Diamond MESFET with incomplete boron ionisation: one level, two kinds of layer

Result

The saturated drain current of a long p-type channel under a Schottky gate is

  I_Dsat = G₀ V_p [1/3 − u + (2/3) u^(3/2)],  0 ≤ u ≤ 1

  G₀ = q μ p₀ a Z/L
  V_p = q N a²/(2ε), with N = N_A − N_D
  u = (V_bi + V_R)/V_p

Two different densities enter. The free holes of the neutral channel, p₀, set the conductance G₀. The net acceptors, N, set the pinch-off potential V_p. The model below has one boron level and two kinds of layer, and it gives this law in closed form.

Symbols and signs

a is the channel depth, Z its width, L its length, μ the hole mobility and ε the permittivity. N_A is the boron density and N_D the density of compensating donors, all ionised. The source is at zero potential, the gate at +V_R and the drain at −V_D, so V_R and V_D are positive numbers. I is the magnitude of the drain current. V(y) is the magnitude of the channel potential at distance y from the source.

Premises

1. Doping and mobility are uniform, and the state is steady.
2. Each layer of the channel is either neutral, with hole density p₀, or depleted, with hole density 0. The boundary between them is sharp.
3. The substrate insulates and depletes nothing from below.
4. L is much larger than a, so the field in the depleted layer points along the depth. Beyond pinch-off, the pinched section is short compared with L and the current keeps its pinch-off value.
5. Boron exchanges holes with the valence band alone, and the hole gas is non-degenerate.

Step 1: the boron level

A boron atom is either ionised (density N⁻) or neutral with a bound hole (density N⁰). Let E_A be the height of the level above the valence-band edge, g the number of neutral states per ionised state, and N_V the effective density of states of the valence band. In equilibrium the two charge states obey

  N⁰/N⁻ = p/p₁,  p₁ = (N_V/g) exp(−E_A/kT).

Hole capture runs at a rate proportional to p N⁻ and hole emission at a rate proportional to N⁰. Their balance therefore keeps this ratio in the steady state under bias too. With N⁰ + N⁻ = N_A,

  N⁻(p) = N_A/(1 + p/p₁).

Now apply this to the two kinds of layer.

Neutral layer: p₀ + N_D = N⁻(p₀). This is a quadratic equation,

  p₀² + (N_D + p₁) p₀ − p₁ N = 0,

with the positive root

  p₀ = 2 p₁ N / {N_D + p₁ + √[(N_D + p₁)² + 4 p₁ N]}.

Depleted layer: p = 0, so N⁻ = N_A. The charge density is −q(N_A − N_D) = −qN.

Boron that is neutral in the conducting layer is thus ionised in the depleted layer. This is why p₀ and N part company. If the neutral charge state is removed from the model, N⁻ = N_A everywhere and p₀ = N.

Step 2: the depleted layer

Let the depleted layer have thickness w. At depth x below the gate the field has magnitude qN(w − x)/ε. Integration over the layer gives the potential drop qNw²/(2ε), which must equal V_bi + V_R + V. With s = w/a,

  V_bi + V_R + V = V_p s².

At the source s² = u. The channel closes at s = 1.

Step 3: the current

The neutral layer has thickness a(1 − s) and carries

  I = q μ p₀ Z a (1 − s) dV/dy.

I is the same at every y. Integrate from source to drain and use dV = 2V_p s ds:

  I = 2 G₀ V_p ∫ s(1 − s) ds, from s = √u to s = s_D
    = G₀ V_p [s_D² − u − (2/3)(s_D³ − u^(3/2))].

The slope dI/dV_D = G₀(1 − s_D) vanishes at s_D = 1, where V_D = V_p(1 − u). Setting s_D = 1 gives the law at the top of the page.

Numbers for a platinum gate

The channel is 100 nm deep and holds 5 × 10¹⁷ cm⁻³ of boron. The gate bias is V_R = 1 V and Z/L = 10. The temperatures are 300 K and 500 K.

The following parameters of the model diamond are assumed:

- N_D = 5 × 10¹⁶ cm⁻³
- E_A = 0.37 eV and g = 4
- N_V = 2 × 10¹⁹ cm⁻³ at 300 K, growing as T^(3/2)
- μ = 500 cm²/(V s) at both temperatures
- ε/ε₀ = 5.7
- energy from the valence-band edge to the vacuum level: 7.5 eV

The gate is taken to present a (111) face, with work function 5.91 eV (compiled value, Tran 2019). The vacuum levels are assumed to align at the contact. The hole barrier is then the difference of the last two energies, 1.59 eV. Subtracting the distance of the Fermi level from the valence-band edge in the neutral layer gives

  q V_bi = barrier − kT ln(N_V/p₀).

The net acceptor density is N = 4.50 × 10¹⁷ cm⁻³, and V_p = 7.14 V at both temperatures.

| Quantity | 300 K | 500 K |
|---|---|---|
| p₁ (cm⁻³) | 3.04 × 10¹² | 2.01 × 10¹⁵ |
| p₀ (cm⁻³) | 2.74 × 10¹³ | 1.37 × 10¹⁶ |
| p₀/N | 6.08 × 10⁻⁵ | 0.0305 |
| V_bi (V) | 1.24 | 1.24 |
| u | 0.314 | 0.314 |
| G₀ (A/V) | 2.19 × 10⁻⁷ | 1.10 × 10⁻⁴ |
| I_Dsat (A) | 2.14 × 10⁻⁷ | 1.07 × 10⁻⁴ |

From the lower to the higher temperature the current grows by a factor 501. The neutral hole density contributes a factor 502. The bracket of the law contributes the remaining factor 0.999, through the change of V_bi.

Comparison with the general statement

Replace the boron level by any steady-state charge balance N⁻(p) for which N⁻(0) = N_A and the neutrality condition p₀ + N_D = N⁻(p₀) has one positive root. The depleted charge density is still −qN and the neutral hole density is still p₀. Steps 2 and 3 use nothing else, so the same law follows. The one-level model supplies a particular N⁻(p), and its details reach the current through p₀ and V_bi.

Two checks of the closed form:

- Direct numerical integration of the channel equation over V at 500 K gives 1.07 × 10⁻⁴ A. The closed form gives 1.07 × 10⁻⁴ A.
- For p₁ → ∞ the root of the quadratic tends to N. Both densities then coincide, and the law becomes that of a fully ionised channel.

What a wrong count does

Take the 500 K column.

- N in place of p₀ in G₀: with u held fixed, the current comes out too large by the factor N/p₀ = 32.8.
- p₀ in place of N in V_p: the pinch-off potential becomes 0.218 V. This is less than V_bi, so the formula would declare the channel closed at V_R = 0. The model channel is open there and conducts.

Reading the two densities from a transfer curve

Differentiating the law with respect to V_R at fixed temperature gives the saturated transconductance

  g_m = −dI_Dsat/dV_R = G₀(1 − √u).

The current vanishes at u = 1, that is at the gate bias V_off = V_p − V_bi. For the model at 500 K, V_off = 5.90 V and, at V_R = 1 V, g_m = 4.84 × 10⁻⁵ A/V.

With a, ε and V_bi known, the closing bias yields the net acceptors:

  N = 2ε(V_off + V_bi)/(q a²).

With μ and Z/L known as well, the transconductance yields the neutral holes:

  p₀ = g_m L/[q μ a Z (1 − √u)].

The closing bias counts the charge left in a depleted layer, and the transconductance counts the holes that move in a neutral one.

How differently do the two densities respond when only the compensation changes? The saturated drain current is plotted against the gate bias at 500 K for N_D = 1 × 10¹⁶, 5 × 10¹⁶ and 1 × 10¹⁷ cm⁻³, with the boron density, the channel depth and the other parameters of the model held fixed. More donors lower the current at zero gate bias by a large factor, through p₀, but move the closing bias only modestly, through N.

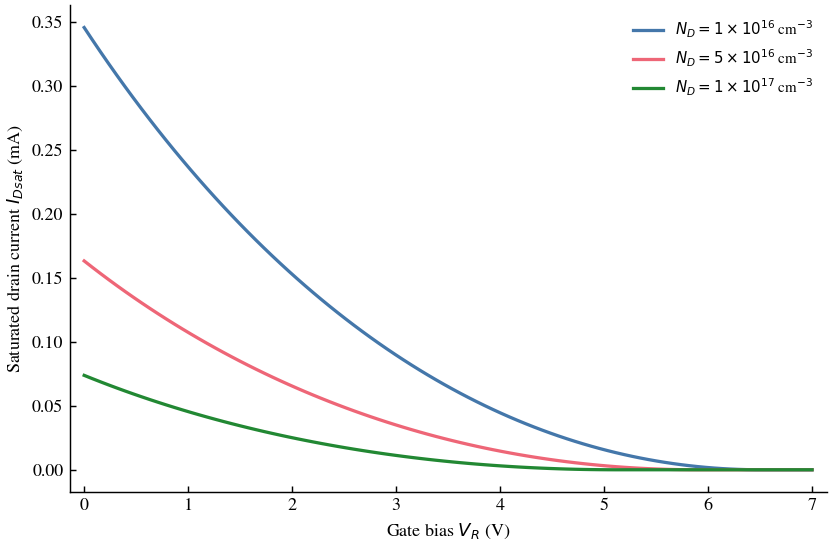

